\section*{Gradient extremals and their relation to steepest descent}

Let $V(\mathbf q)$ be a smooth potential energy in $N\ge 2$ coordinates with the Euclidean scalar product. Its gradient, Hessian and third derivatives are
\begin{equation}
g_i=\frac{\partial V}{\partial q_i},\qquad
H_{ij}=\frac{\partial^2V}{\partial q_i\,\partial q_j},\qquad
T_{ijk}=\frac{\partial^3V}{\partial q_i\,\partial q_j\,\partial q_k}.
\end{equation}
For a vector $\mathbf v$, let $T[\mathbf v]$ be the symmetric matrix with entries $\sum_kT_{ijk}v_k$. The symmetry of $T_{ijk}$ gives $T[\mathbf v]\mathbf w=T[\mathbf w]\mathbf v$. A displacement $d\mathbf q$ changes the gradient by $H\,d\mathbf q$ and the Hessian by $T[d\mathbf q]$.

Where $\mathbf g\neq0$, the unit vector $\mathbf n=\mathbf g/|\mathbf g|$ points uphill, and $P=1-\mathbf n\mathbf n^{\mathsf T}$ projects onto the plane tangent to the energy contour. For $N=2$ we write $\mathbf q=(x,y)$ and $\mathbf m=(-n_y,n_x)$, so that $P=\mathbf m\mathbf m^{\mathsf T}$. Problems 1 to 4 concern points with $\mathbf g\ne0$. At each stop marked \textbf{Predict}, write down an answer before reading on.

\subsection*{Problem 1. The slope along a contour}

Find the points at which $|\mathbf g|^2$ is stationary among points of the same energy. For $N=2$, reduce the condition to one equation.

\paragraph{Solution.} Put $f=\frac12|\mathbf g|^2$. Then $\partial f/\partial q_i=\sum_jH_{ij}g_j$, that is, $\nabla f=H\mathbf g$.

\begin{quote}
\textbf{Predict.} If no small step along the contour changes $f$ to first order, in which direction must $H\mathbf g$ point?
\end{quote}

It must be normal to the contour, and the normal is $\mathbf g$. This is Lagrange's multiplier rule for the constraint $V=E$:
\begin{equation}\label{eq:ge}
H\mathbf g=\lambda\mathbf g,\qquad \lambda=\mathbf n\cdot H\mathbf n .
\end{equation}
The gradient is thus an eigenvector of the Hessian. When the energy $E$ is left free, these are $N$ equations for the $N+1$ unknowns $\mathbf q$ and $\lambda$. A curve of solutions is called a \emph{gradient extremal}.

Eliminating $\lambda$ gives the equivalent condition $PH\mathbf g=0$. In the plane it has a single component, along $\mathbf m$:
\begin{equation}\label{eq:phi}
\Phi\equiv|\mathbf g|\,\mathbf m\cdot H\mathbf g
=H_{xy}\,(g_x^2-g_y^2)+(H_{yy}-H_{xx})\,g_xg_y=0 .
\end{equation}

\subsection*{Problem 2. The curvature of a descent path}

A steepest-descent path, parametrised by its arc length $s$, obeys $d\mathbf q/ds=-\mathbf n$. Find its curvature, and decide when an arc of such a path is a gradient extremal.

\paragraph{Solution.} Since $d\mathbf g=H\,d\mathbf q$ and $d|\mathbf g|=\mathbf n\cdot H\,d\mathbf q$, the unit gradient changes by
\begin{equation}
d\mathbf n=\frac{d\mathbf g-\mathbf n\,d|\mathbf g|}{|\mathbf g|}
=\frac{PH\,d\mathbf q}{|\mathbf g|}.
\end{equation}

\begin{quote}
\textbf{Predict.} Insert $d\mathbf q=-\mathbf n\,ds$. Which expression from Problem 1 will reappear?
\end{quote}

The two minus signs cancel, and the curvature vector is
\begin{equation}\label{eq:curv}
\frac{d^2\mathbf q}{ds^2}=-\frac{d\mathbf n}{ds}=\frac{PH\mathbf g}{|\mathbf g|^2}.
\end{equation}
Its numerator is the vector whose vanishing is equivalent to \eqref{eq:ge}. At a point with $\mathbf g\neq0$, a steepest-descent path therefore has zero curvature if and only if the point satisfies the gradient-extremal condition. In the plane we write $d^2\mathbf q/ds^2=k\,\mathbf m$, with the signed curvature
\begin{equation}\label{eq:k}
k=\frac{\mathbf m\cdot H\mathbf n}{|\mathbf g|}=\frac{\Phi}{|\mathbf g|^3}.
\end{equation}

\begin{quote}
\textbf{Predict.} Can a gradient extremal and a descent path share a curved arc?
\end{quote}

They cannot. On a shared arc, \eqref{eq:curv} gives $d^2\mathbf q/ds^2=0$ at every point, so $\mathbf q$ is linear in $s$. Conversely, on a straight piece of a descent path the left side of \eqref{eq:curv} vanishes, so \eqref{eq:ge} holds along it. An arc of a steepest-descent path is a gradient extremal if and only if it is straight.

\subsection*{Problem 3. The tangent of a gradient extremal}

Find a linear equation for the unit tangent $\mathbf t$ of a gradient extremal. Find also a test for whether $|\mathbf g|$ has a minimum or a maximum on the contour.

\paragraph{Solution.} Equation \eqref{eq:ge} holds all along the curve, so it may be differentiated along $\mathbf t$.

\begin{quote}
\textbf{Predict.} The condition contains second derivatives of $V$. Will its derivative need the whole array $T_{ijk}$, or a contraction of it?
\end{quote}

With a prime for the derivative with respect to arc length on the extremal,
\begin{equation}
T[\mathbf t]\,\mathbf g+H^2\mathbf t=\lambda H\mathbf t+\lambda'\mathbf g .
\end{equation}
Because $T[\mathbf t]\mathbf g=T[\mathbf g]\mathbf t$, the unknown $\mathbf t$ can be taken out as a common factor. Applying $P$ removes the term in $\lambda'$:
\begin{equation}\label{eq:tangent}
PA\,\mathbf t=0,\qquad A=T[\mathbf g]+H^2-\lambda H .
\end{equation}
The third derivatives enter through the single matrix $T[\mathbf g]$, which is $|\mathbf g|$ times the derivative of the Hessian along $\mathbf n$.

The Jacobian of $H\mathbf g-\lambda\mathbf g$ with respect to $(\mathbf q,\lambda)$ consists of $A$ and the extra column $-\mathbf g$. It has rank $N$ when $PA$ has rank $N-1$. Under this condition the implicit function theorem makes the nearby solutions one smooth curve, and \eqref{eq:tangent} fixes its tangent up to sign.

For the test, take a curve $\mathbf q(\tau)$ within the contour that passes through a point of the extremal with unit velocity $\mathbf w$ and acceleration $\mathbf u$. The Hessian of $f$ is $T[\mathbf g]+H^2$, so at that point
\begin{equation}
\frac{d^2f}{d\tau^2}=\mathbf w\cdot\bigl(T[\mathbf g]+H^2\bigr)\mathbf w+\lambda\,\mathbf g\cdot\mathbf u,
\qquad
\frac{d^2V}{d\tau^2}=\mathbf w\cdot H\mathbf w+\mathbf g\cdot\mathbf u=0 .
\end{equation}
Eliminating $\mathbf g\cdot\mathbf u$ gives
\begin{equation}\label{eq:second}
\frac{d^2f}{d\tau^2}=\mathbf w\cdot A\mathbf w .
\end{equation}
Hence $|\mathbf g|$ has a local minimum on the contour if $A$ is positive definite on the tangent plane, and a local maximum if it is negative definite there.

\subsection*{Problem 4. The crossing angle}

For $N=2$, find the angle between a gradient extremal and the descent path through one of its points. Relate this angle to the way in which the curvature $k$ passes through zero.

\paragraph{Solution.} On the extremal $\mathbf n$ is an eigenvector of the symmetric matrix $H$, so $\mathbf m$ is the other one; call its eigenvalue $\mu$. Write $\mathbf t=\mathbf n\cos\theta+\mathbf m\sin\theta$ with $-\pi/2<\theta\le\pi/2$. Let the indices $n$ and $m$ denote contraction with $\mathbf n$ and $\mathbf m$, as in $T_{nnm}=\sum_{ijk}T_{ijk}n_in_jm_k$. Equation \eqref{eq:tangent} becomes $B\cos\theta+C\sin\theta=0$, where
\begin{equation}\label{eq:BC}
B=\mathbf m\cdot A\mathbf n=|\mathbf g|\,T_{nnm},\qquad
C=\mathbf m\cdot A\mathbf m=|\mathbf g|\,T_{nmm}+\mu(\mu-\lambda).
\end{equation}
The rank condition says that $B$ and $C$ are not both zero. For $C\neq0$,
\begin{equation}\label{eq:angle}
\tan\theta=-\frac BC=-\frac{|\mathbf g|\,T_{nnm}}{|\mathbf g|\,T_{nmm}+\mu(\mu-\lambda)} .
\end{equation}
By \eqref{eq:second}, $C$ is the second derivative of $f$ along the contour. If $C=0$ and $B\ne0$, then $\mathbf t=\mathbf m$: the extremal touches the contour and is perpendicular to the descent path.

\begin{quote}
\textbf{Predict.} At the crossing $k=0$. Which of $B$ and $C$ decides whether $k$ changes sign there?
\end{quote}

Differentiate $k=\mathbf m\cdot H\mathbf n/|\mathbf g|$ along the descent path. At the crossing, $d\mathbf n/ds=-k\mathbf m$ and $d\mathbf m/ds=k\mathbf n$ both vanish. The derivative of $1/|\mathbf g|$ is multiplied by $\mathbf m\cdot H\mathbf n=0$. What remains comes from $dH/ds=-T[\mathbf n]$:
\begin{equation}\label{eq:dk}
\frac{dk}{ds}=-\frac{T_{nnm}}{|\mathbf g|}=-\frac{B}{|\mathbf g|^2}.
\end{equation}
Thus $B\neq0$ has two consequences at once. The curves cross at a nonzero angle, and the descent path has an inflection point at the crossing.

\subsection*{Problem 5. Stationary points}

Let $\mathbf g=0$ at $\mathbf q_0$, and let the Hessian $H_0$ there have distinct nonzero eigenvalues $h_i$ with unit eigenvectors $\mathbf e_i$. Find the gradient extremals through $\mathbf q_0$.

\paragraph{Solution.} Begin with $V=\frac12(ax^2+by^2)$. Equation \eqref{eq:phi} gives $\Phi=ab(b-a)\,xy$, so for distinct nonzero $a$ and $b$ the extremals are the two axes. For $a=b$ every point is a solution, which is the reason for requiring distinct eigenvalues.

\begin{quote}
\textbf{Predict.} How many extremals pass through $\mathbf q_0$ in $N$ dimensions, and do anharmonic terms change their directions there?
\end{quote}

Since $H_0$ is invertible, the inverse function theorem lets us use $\mathbf g$ as a coordinate near $\mathbf q_0$:
\begin{equation}
\mathbf q(\mathbf g)=\mathbf q_0+H_0^{-1}\mathbf g+O(|\mathbf g|^2).
\end{equation}
Write $\mathbf g=\rho\,\mathbf v$ with a unit vector $\mathbf v$ and a number $\rho$ of either sign. Dividing \eqref{eq:ge} by $\rho$ gives
\begin{equation}
H\bigl(\mathbf q(\rho\mathbf v)\bigr)\,\mathbf v=\lambda\mathbf v,\qquad \mathbf v\cdot\mathbf v=1 .
\end{equation}
These equations are smooth at $\rho=0$, where their solutions are $\mathbf v=\pm\mathbf e_i$, $\lambda=h_i$. Linearising about $\mathbf v=\mathbf e_i$ at fixed $\rho=0$ gives
\begin{equation}
(H_0-h_i)\,\delta\mathbf v-\delta\lambda\,\mathbf e_i=0,\qquad \mathbf e_i\cdot\delta\mathbf v=0 .
\end{equation}
The component along $\mathbf e_i$ gives $\delta\lambda=0$. The other components give $\delta\mathbf v=0$, because $h_j\ne h_i$. The Jacobian is therefore nonsingular, and the implicit function theorem continues each solution uniquely to small $\rho$:
\begin{equation}\label{eq:branch}
\mathbf q=\mathbf q_0+\frac{\rho}{h_i}\,\mathbf e_i+O(\rho^2).
\end{equation}
The choice $-\mathbf e_i$ gives the same curve with $\rho$ reversed. There are no further branches, since along any sequence of solutions approaching $\mathbf q_0$ the unit vectors $\mathbf v$ accumulate at eigenvectors of $H_0$. So $N$ gradient extremals pass through the stationary point, one tangent to each Hessian eigenvector, whatever the anharmonic terms.

\subsection*{Problem 6. Leaving a saddle point}

For $N=2$, place a saddle point at the origin, with Hessian eigenvalues $a<0$ along $x$ and $b>0$ along $y$. Let $c=T_{xxy}$ at the saddle. Compare the curvature of the gradient extremal tangent to the $x$ axis with that of the descent path leaving the saddle.

\paragraph{Solution.} By the unstable manifold theorem for the flow $\dot{\mathbf q}=-\mathbf g$, the two descent paths leaving the saddle join into one smooth curve tangent to the $x$ axis. By \eqref{eq:branch}, one extremal has the same tangent. Each curve thus has the form $y=\frac12\gamma x^2+O(x^3)$, where $\gamma$ is its curvature at the saddle, counted positive towards increasing $y$. On such a curve the Taylor expansion of $V$ gives
\begin{equation}
\begin{aligned}
g_x&=ax+O(x^2), & g_y&=\tfrac12(b\gamma+c)\,x^2+O(x^3),\\
H_{xy}&=cx+O(x^2), & H_{yy}-H_{xx}&=b-a+O(x).
\end{aligned}
\end{equation}

\begin{quote}
\textbf{Predict.} The descent path meets an extremal at the saddle. Does Problem 2 force its curvature to vanish there?
\end{quote}

A descent path is parallel to the gradient, so $g_y=g_x\,dy/dx$. At order $x^2$ this reads $\frac12(b\gamma+c)=a\gamma$. For the extremal we need the leading term of \eqref{eq:phi},
\begin{equation}\label{eq:phi3}
\Phi=a\left[ac+\tfrac12(b-a)(b\gamma+c)\right]x^3+O(x^4),
\end{equation}
whose bracket must vanish. Solving the two conditions gives the curvatures of the descent path (SD) and of the gradient extremal (GE):
\begin{equation}\label{eq:gammas}
\gamma_{\mathrm{SD}}=\frac{c}{2a-b},\qquad
\gamma_{\mathrm{GE}}=\frac{c\,(a+b)}{b\,(a-b)} .
\end{equation}
Their difference is
\begin{equation}\label{eq:gap}
\gamma_{\mathrm{GE}}-\gamma_{\mathrm{SD}}=\frac{2a^2c}{b\,(a-b)(2a-b)} .
\end{equation}
For $c\ne0$ the descent path is curved at the saddle, and the two curves separate at order $x^2$. This agrees with Problem 2, which assumed $\mathbf g\ne0$. With $\gamma=\gamma_{\mathrm{SD}}$, the leading term in \eqref{eq:phi3} is $\gamma_{\mathrm{SD}}a^3x^3$, while that of $|\mathbf g|^3$ is $|ax|^3$. Numerator and denominator of \eqref{eq:k} vanish together, and $|k|$ tends to $|\gamma_{\mathrm{SD}}|$.

\subsection*{Problem 7. Collinear H$_3$: a straight extremal}

Three hydrogen atoms of mass $M$ lie on a line, with neighbour distances $r_1,r_2>0$ and end-to-end distance $r_3=r_1+r_2$. The London--Eyring--Polanyi--Sato (LEPS) surface is defined by
\begin{equation}\label{eq:leps}
V=Q_1+Q_2+Q_3-\sqrt{\tfrac12\left[(J_1-J_2)^2+(J_2-J_3)^2+(J_3-J_1)^2\right]},
\end{equation}
where $Q_i=Q(r_i)$, $J_i=J(r_i)$ and, with $z=e^{-\beta(r-r_0)}$,
\begin{equation}
\begin{aligned}
Q(r)&=\frac{D}{4(1+S)}\left[(3+S)z^2-(2+6S)z\right],\\
J(r)&=\frac{D}{4(1+S)}\left[(1+3S)z^2-(6+2S)z\right].
\end{aligned}
\end{equation}
Take the assumed parameters $D=4.7$~eV, $\beta=1.9$~\AA$^{-1}$, $r_0=0.75$~\AA{} and $S=0.15$. All numbers below belong to this model. Using the metric of the kinetic energy, find a line that is both a gradient extremal and a line of steepest descent.

\paragraph{Solution.} With the centre of mass at rest, the three velocities are $-(2\dot r_1+\dot r_2)/3$, $(\dot r_1-\dot r_2)/3$ and $(\dot r_1+2\dot r_2)/3$. The kinetic energy is
\begin{equation}
\frac M3\left(\dot r_1^2+\dot r_1\dot r_2+\dot r_2^2\right)=\frac M2\left(\dot x^2+\dot y^2\right),
\qquad x=\frac{r_1-r_2}{\sqrt6},\quad y=\frac{r_1+r_2}{\sqrt2}.
\end{equation}
Mass weighting multiplies both $x$ and $y$ by $\sqrt M$. This rescales $\mathbf g$ and $H$ by constants and changes neither family of curves, so we work with the lengths $x$ and $y$.

The earlier results require a smooth surface. For $r\ge r_0$ we have $z\le1$, and $J'(r)$ is a positive multiple of $z[(6+2S)-2(1+3S)z]$, which is positive for $0\le S<1$. If $r_1\ge r_0$, then $J_3>J_1$, the radicand in \eqref{eq:leps} is positive, and $V$ is smooth. The same holds if $r_2\ge r_0$. We stay within these regions.

\begin{quote}
\textbf{Predict.} Exchanging $r_1$ and $r_2$ leaves $V$ unchanged. What does this imply for $\Phi$ on the line $r_1=r_2$?
\end{quote}

The surface is even in $x$, so $g_x=0$ and $H_{xy}=0$ at $x=0$. Both terms of \eqref{eq:phi} vanish, and the symmetric-stretch line $x=0$ is a gradient extremal. The gradient points along this line, so a descent path that starts on it stays on it. This is the straight case of Problem 2. In agreement with \eqref{eq:BC}, evenness also gives $T_{xyy}=0$ and hence $B=0$ on the line.

\subsection*{Problem 8. Collinear H$_3$: the saddle point}

Locate the saddle point on the symmetric line. Find the curvatures of the extremal and of the descent path that leave it at right angles to that line.

\paragraph{Solution.} Put $r=y/\sqrt2$ and $d=\sqrt{3/2}\,x$, so that $r_1=r+d$, $r_2=r-d$ and $r_3=2r$. The radicand in \eqref{eq:leps} equals
\begin{equation}
\left[J_3-\tfrac12(J_1+J_2)\right]^2+\tfrac34(J_1-J_2)^2 .
\end{equation}
Define $\Delta(r)=J(2r)-J(r)$, which is positive for $r\ge r_0$, and let primes now denote derivatives with respect to $r$. The square root is $\Delta-\frac12J''d^2+3J'^2d^2/(2\Delta)+O(d^4)$. Therefore $V=U(r)+\frac12K(r)\,d^2+O(d^4)$, with
\begin{equation}
U=2Q(r)+Q(2r)-\Delta(r),\qquad
K=2Q''(r)+J''(r)-\frac{3J'(r)^2}{\Delta(r)} .
\end{equation}
Solving $U'=0$ numerically gives $r^\ddagger=0.9390$~\AA, or $y^\ddagger=1.328$~\AA.

For $r_1\to\infty$ and $r_2$ near $r_0$, the surface reduces to $Q+J=D(z^2-2z)$ evaluated at $r_2$, with minimum $-D$. The stationary point lies $U(r^\ddagger)+D=0.359$~eV above this level. Converting from $(d,r)$ to $(x,y)$ gives, at $r^\ddagger$,
\begin{equation}
\begin{aligned}
a&=\tfrac32K=-12.86\ \text{eV\,\AA}^{-2},\\
b&=\tfrac12U''=15.93\ \text{eV\,\AA}^{-2},\\
c&=\frac{3K'}{2\sqrt2}=-127.3\ \text{eV\,\AA}^{-3}.
\end{aligned}
\end{equation}
Since $a<0<b$, the point is a saddle that meets the premises of Problem 5. Two extremals pass through it: the symmetric line and a branch tangent to the antisymmetric stretch $x$.

\begin{quote}
\textbf{Predict.} Here $c<0$ and $a+b>0$. Use the signs in \eqref{eq:gammas} and \eqref{eq:gap} to decide which way the two curves bend, and which bends more.
\end{quote}

Both curvatures are positive and their difference \eqref{eq:gap} is negative. With $y$ measured from $y^\ddagger$, equation \eqref{eq:gammas} gives
\begin{equation}
\gamma_{\mathrm{SD}}=3.06\ \text{\AA}^{-1},\qquad
\gamma_{\mathrm{GE}}=0.852\ \text{\AA}^{-1}.
\end{equation}
Both curves bend towards a larger end-to-end distance, and the descent path bends more strongly. As a check, solving $\Phi=0$ on the full surface at $x=0.002$~\AA{} gives $2(y-y^\ddagger)/x^2=0.852$~\AA$^{-1}$.

\subsection*{Problem 9. Collinear H$_3$: crossings away from the saddle}

At $x=0.05$, $0.1$ and $0.2$~\AA, find a gradient-extremal point for which $\lambda$ is the lower Hessian eigenvalue, as it is on the branch leaving the saddle along $x$. Determine how the descent path through each point meets the extremal.

\paragraph{Solution.} At each $x$, solve \eqref{eq:phi} for $y$, using the derivatives of \eqref{eq:leps}. At the root, form $\mathbf n$ and $\mathbf m$, then $\lambda=\mathbf n\cdot H\mathbf n$ and $\mu=\mathbf m\cdot H\mathbf m$. Equations \eqref{eq:BC} and \eqref{eq:angle} then give $B$, $C$ and $\theta$.

\begin{quote}
\textbf{Predict.} At each root the gradient lies along the lower Hessian eigenvector. Does the extremal itself run in that direction?
\end{quote}

\begin{center}
\begin{tabular}{lrrr}
\hline
$x$ (\AA) & $0.05$ & $0.1$ & $0.2$\\
\hline
$y$ (\AA) & $1.3291$ & $1.3400$ & $1.4394$\\
$r_1$ (\AA) & $1.001$ & $1.070$ & $1.263$\\
$r_2$ (\AA) & $0.879$ & $0.825$ & $0.773$\\
$V+D$ (eV) & $0.345$ & $0.309$ & $0.206$\\
$|\mathbf g|$ (eV\,\AA$^{-1}$) & $0.561$ & $0.783$ & $0.622$\\
$\lambda$ (eV\,\AA$^{-2}$) & $-8.34$ & $-1.18$ & $1.72$\\
$\mu$ (eV\,\AA$^{-2}$) & $18.26$ & $27.33$ & $50.33$\\
$B$ (eV$^2$\,\AA$^{-4}$) & $87.7$ & $110.0$ & $23.7$\\
$C$ (eV$^2$\,\AA$^{-4}$) & $438$ & $644$ & $2387$\\
$\theta$ (degrees) & $-11.32$ & $-9.69$ & $-0.57$\\
\hline
\end{tabular}
\end{center}

It does not: $B\ne0$ at all three points, so the tangent makes a nonzero angle with the gradient. The angle can be checked without third derivatives. Solving $\Phi=0$ at a distance of $0.001$~\AA{} in $x$ on either side of the middle point gives a chord at $-9.69$ degrees to the gradient line, to be compared with $\theta=-9.69$ degrees from \eqref{eq:angle}.

Since $C>0$, each tabulated point is a local minimum of $|\mathbf g|$ on its energy contour. By \eqref{eq:k} the descent path through the point has zero curvature there, and by \eqref{eq:dk} its curvature changes sign. On this LEPS surface the symmetric line is thus both a gradient extremal and a line of steepest descent. The second extremal through the saddle touches the descent path there with a different curvature, and at each tabulated point a descent path crosses a gradient extremal at an inflection point of the path.

The descent path bends away from the common tangent at the saddle more strongly than the extremal, as the plot of the parabolas $y-y^\ddagger=\frac12\gamma x^2$ with $\gamma_{\mathrm{SD}}=3.06$~\AA$^{-1}$ and $\gamma_{\mathrm{GE}}=0.852$~\AA$^{-1}$ shows. The points solve $\Phi=0$ on the full LEPS surface and lie close to the extremal's parabola at $x=0.002$ and $0.05$~\AA. At $x=0.1$~\AA{} higher orders matter: the extremal has reached $y-y^\ddagger=0.012$~\AA, against $0.0043$~\AA{} on its parabola.

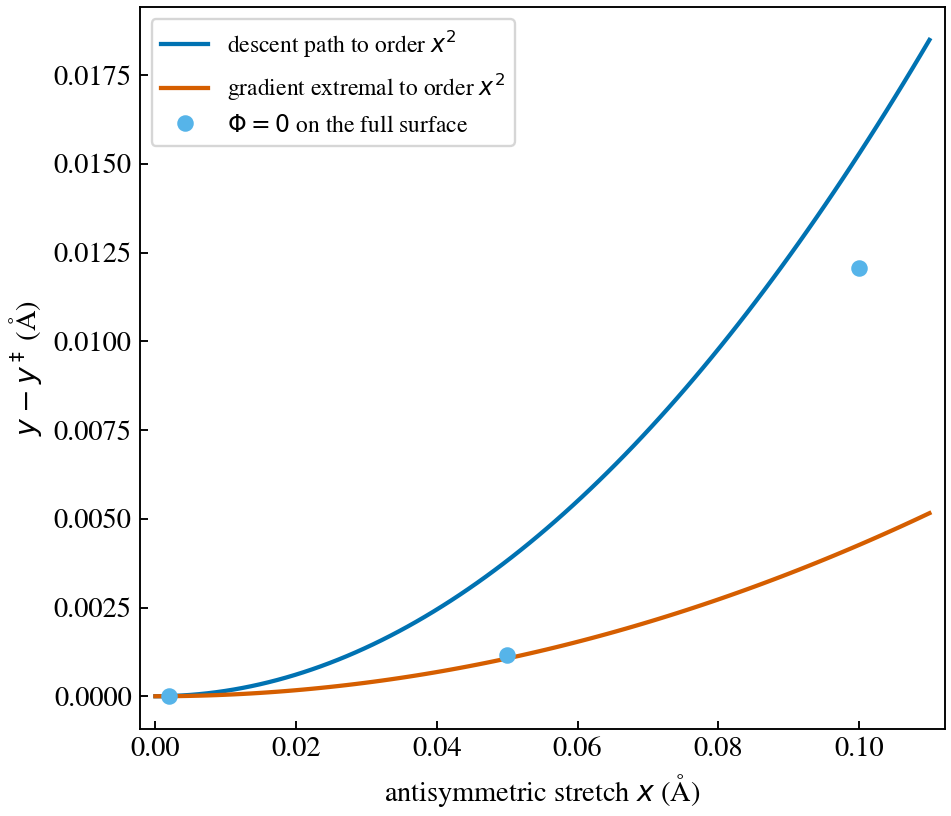

